# Inferring on-chip squeezing from noise data

## Problem

A thin-film LiNbO₃ waveguide emits pulses at $\lambda$ = 1550 nm. Behind an unknown loss, a homodyne detector reads one field quadrature at a chosen phase. Its noise level is $L=10\log_{10}V$, where $V$ is the variance divided by the vacuum variance. These data are made for the exercise; the errors are independent standard deviations.

| Quantity | Reading |
|---|---|
| Minimum noise $L_-$, in phase with the mean field | $-2.60 \pm 0.05$ dB |
| Maximum noise $L_+$ | $4.45 \pm 0.05$ dB |
| Mean detected energy per pulse $E$ | $48.0 \pm 0.5$ eV |

Find the source squeezing, the overall efficiency and the coherent amplitude.

## Source model

Model each pulse as one mode, $[a,a^\dagger]=1$, in the state $D(\alpha)S(\xi)|0\rangle$, with

$$D=e^{\alpha a^\dagger-\alpha^*a},\qquad S=e^{(\xi^*a^2-\xi a^{\dagger2})/2},\qquad \xi=re^{i\theta}.$$

The operator $a(r)=S^\dagger aS$ obeys $da/dr=-e^{i\theta}a^\dagger(r)$. Solving this with its adjoint gives the Bogoliubov transformation

$$S^\dagger aS=\mu a-\nu e^{i\theta}a^\dagger,\qquad \mu=\cosh r,\quad \nu=\sinh r.$$

Since $D^\dagger aD=a+\alpha$, the state's moments are vacuum moments of $b=\alpha+\mu a-\nu e^{i\theta}a^\dagger$.

The quadrature $X_\phi=(ae^{-i\phi}+a^\dagger e^{i\phi})/2$ therefore has variance $|\mu-\nu e^{i(\theta-2\phi)}|^2/4$. Its extremes are $e^{-2r}/4$ at $\phi=\theta/2$ and $e^{2r}/4$ at right angles to it.

For the photon number $n=a^\dagger a$, expand in number states:

$$b^\dagger b|0\rangle=(|\alpha|^2+\nu^2)|0\rangle+(\mu\alpha-\nu e^{i\theta}\alpha^*)|1\rangle-\sqrt2\,\mu\nu e^{i\theta}|2\rangle.$$

The first coefficient is the mean $N=\langle n\rangle$; the squared moduli of the others sum to the variance. Minimum noise in phase with the mean field means $\theta=2\arg\alpha$ (amplitude squeezing), so

$$N=|\alpha|^2+\sinh^2r,\qquad \operatorname{Var}n=|\alpha|^2e^{-2r}+2\sinh^2r\cosh^2r.$$

## Inversion

Model all loss as a beam splitter of efficiency $\eta$: the detector sees $\sqrt\eta\,a+\sqrt{1-\eta}\,v$, with mode $v$ in vacuum, and adds no noise. With $x=e^{2r}$,

$$V_\pm=1-\eta+\eta x^{\pm1},\qquad E=\eta Nhc/\lambda.$$

Define $A=1-V_-=\eta(1-1/x)$ and $B=V_+-1=\eta(x-1)$. For $r>0$,

$$x=\frac BA,\qquad \frac1\eta=\frac1A-\frac1B,\qquad |\alpha|^2=\frac{E\lambda}{\eta hc}-\sinh^2r.$$

The source squeezing in decibels is $s=10\log_{10}x$.

## Error propagation

To first order, $\delta V_\pm=\kappa V_\pm\delta L_\pm$ with $\kappa=(\ln10)/10$. Differentiating the inversion gives

$$\delta s=\frac{V_+}{B}\delta L_++\frac{V_-}{A}\delta L_-,\qquad \delta r=\frac\kappa2\,\delta s,$$

$$\delta\eta=-\kappa\eta^2\left(\frac{V_+}{B^2}\delta L_++\frac{V_-}{A^2}\delta L_-\right),$$

$$\delta|\alpha|^2=N\left(\frac{\delta E}{E}-\frac{\delta\eta}{\eta}\right)-\sinh(2r)\,\delta r.$$

Because $\delta\eta$ and $\delta r$ share readings, substitute them into the last line first. Then add the independent contributions in quadrature:

| Model parameter | Inferred value |
|---|---|
| $s$ | 5.98 ± 0.10 dB |
| $r$ | 0.689 ± 0.011 |
| $\eta$ | 0.602 ± 0.012 |
| $\lvert\alpha\rvert^2$ | 99.1 ± 2.2 |

Since $A$ and $B$ are proportional to $\eta$, the error in $s$ grows as $1/\eta$ for $\eta\to0$ at fixed $r$ and fixed decibel errors.

## Lowest photon-number noise

The central values give $N$ = 99.6 and $\operatorname{Var}n$ = 26.7 at the source, against a variance of $N$ for a coherent state ($r=0$). Eliminating $|\alpha|^2$,

$$\operatorname{Var}n=\frac{N+1/2}{x}+\frac{x^2-x^{-2}}{8}-\frac12.$$

At fixed $N$, the derivative $(x^3+1/x-4N-2)/(4x^2)$ changes sign once for $x>1$, from negative to positive. The minimum thus lies at $x^3+1/x=4N+2$. For large $N$, $x\simeq(4N)^{1/3}$ and

$$(\operatorname{Var}n)_{\min}\simeq\left(\frac14+\frac18\right)(4N)^{2/3}=\frac38(4N)^{2/3}.$$

At the inferred $N$, the root corresponds to 8.7 dB and a variance of 19.9; the large-$N$ formula gives 20.3. Raising the model's squeezing at fixed $N$ lowers its photon-number noise up to that level and increases it beyond.

Eliminating $|\alpha|^2$ at fixed $N$ leaves $\operatorname{Var}n$ a function of the squeezing alone, plotted here against $s$ for $N$ = 99.6 together with its two terms. The term $|\alpha|^2e^{-2r}$ falls from the coherent-state value $N$, while the squeezed-vacuum term $2\sinh^2r\cosh^2r$ rises from zero. Their sum has its minimum at 8.7 dB; the inferred 5.98 dB lies on the falling side, where the first term still dominates.

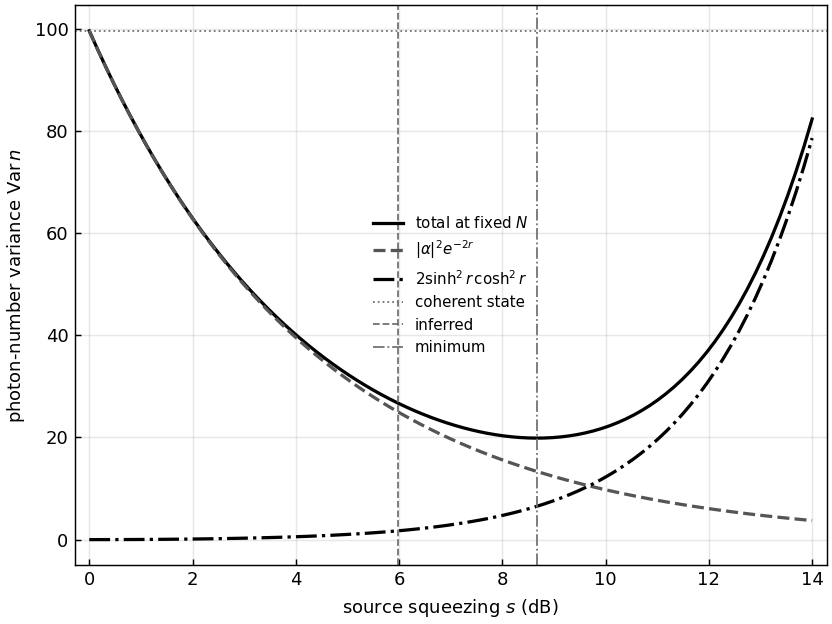

